# Choosing a noise floor when more lines are averaged

Model line edges with an exponential covariance (roughness 1.5 nm, correlation length 20 nm) are sampled at 512 points per line. Gaussian detection noise, white along the line and independent of the edge, inflates their variance. It can be left in, or a floor can be subtracted that is read from the top 1/32 or the top 3/4 of the frequency range. The error combines bias and scatter, measured against the same edges without noise, as a percentage of their expected within-line variance $V_L$.

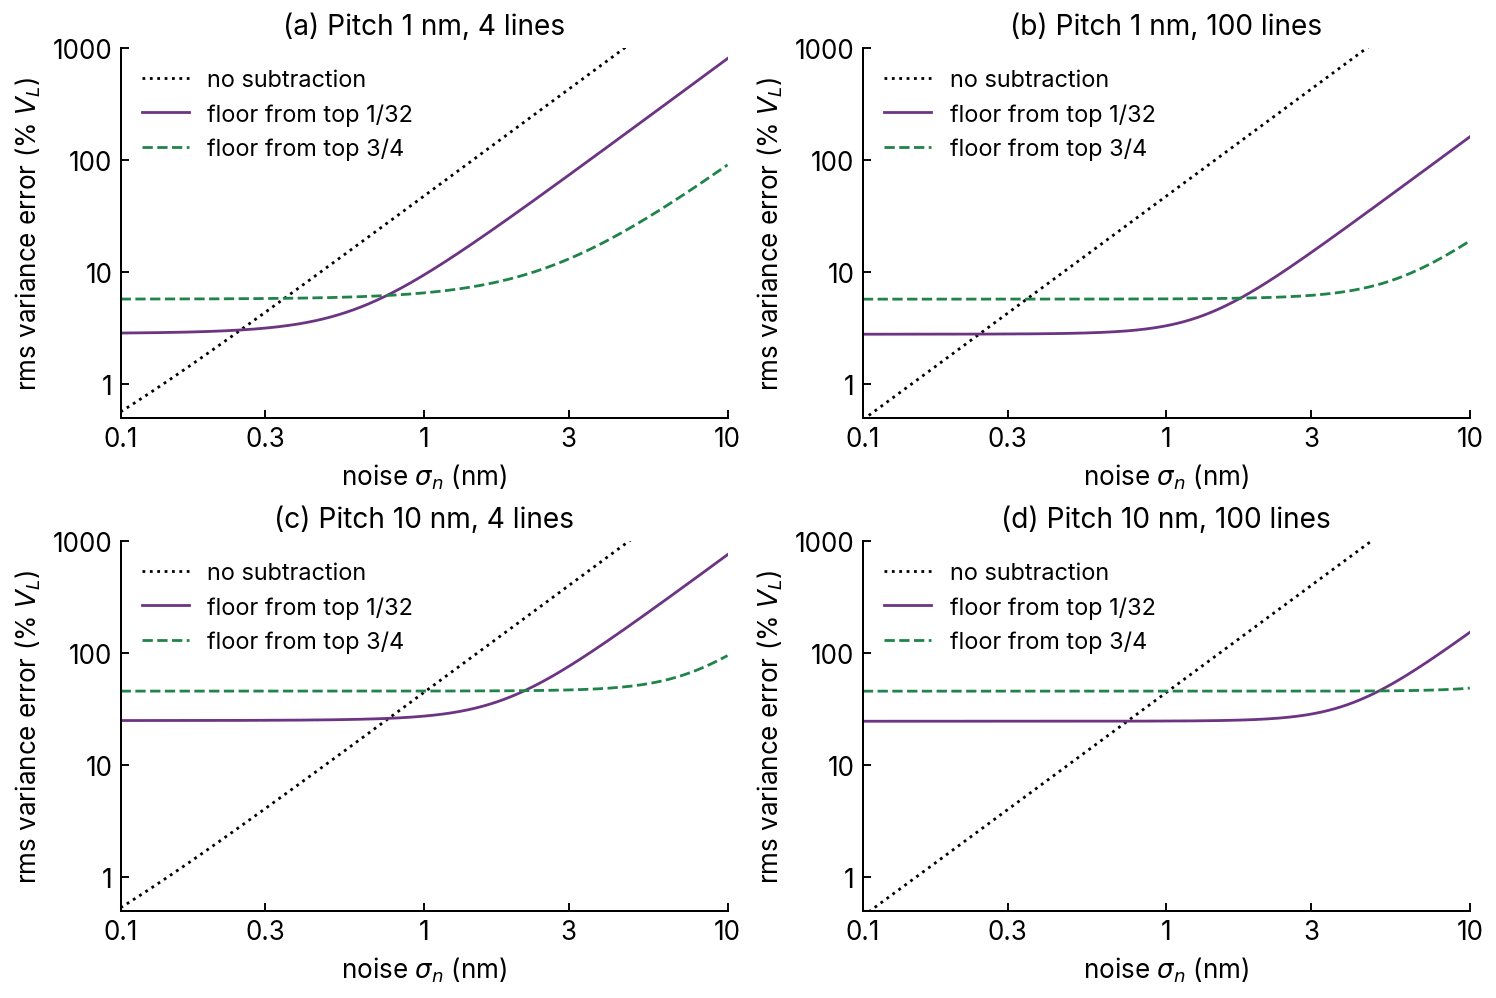

**Question.** At 1 nm pitch, the average is extended from 100 to 2500 lines. Over roughly which range of noise $\sigma_n$ is the 1/32 band the best of the three choices?

- **A.** 0.24 to 1.8 nm
- **B.** 0.24 to 4 nm
- **C.** 0.24 to 9 nm
- **D.** 0.5 to 4 nm

**Answer: B.** Compare the purple–green crossings in (a) and (b), which are also a factor of 25 apart in line number $M$. To the right of its plateau, the purple curve is governed by scatter, which varies as $\sigma_n^2/\sqrt{M}$. Holding that scatter at the level of the green plateau requires $\sigma_n\propto M^{1/4}$. Another factor of 25 therefore moves the crossing in (b) by $25^{1/4}\approx2.2$, to about 4 nm. Beyond it, the 3/4 band wins; below 0.24 nm, leaving the noise in wins.

**Why the others fail**

- **A** freezes the upper limit. The plateaus are bias and do stay put, but the rising purple branch is scatter and falls with averaging.
- **C** scales $\sigma_n$ as $\sqrt{M}$. At 9 nm the purple curve in (b) is above 100%; a fivefold reduction still leaves it above the green curve as already drawn for 100 lines.
- **D** moves the lower limit too. The black–purple crossing barely shifts from (a) to (b), because it sets one bias against another: noise variance left in against true roughness taken out.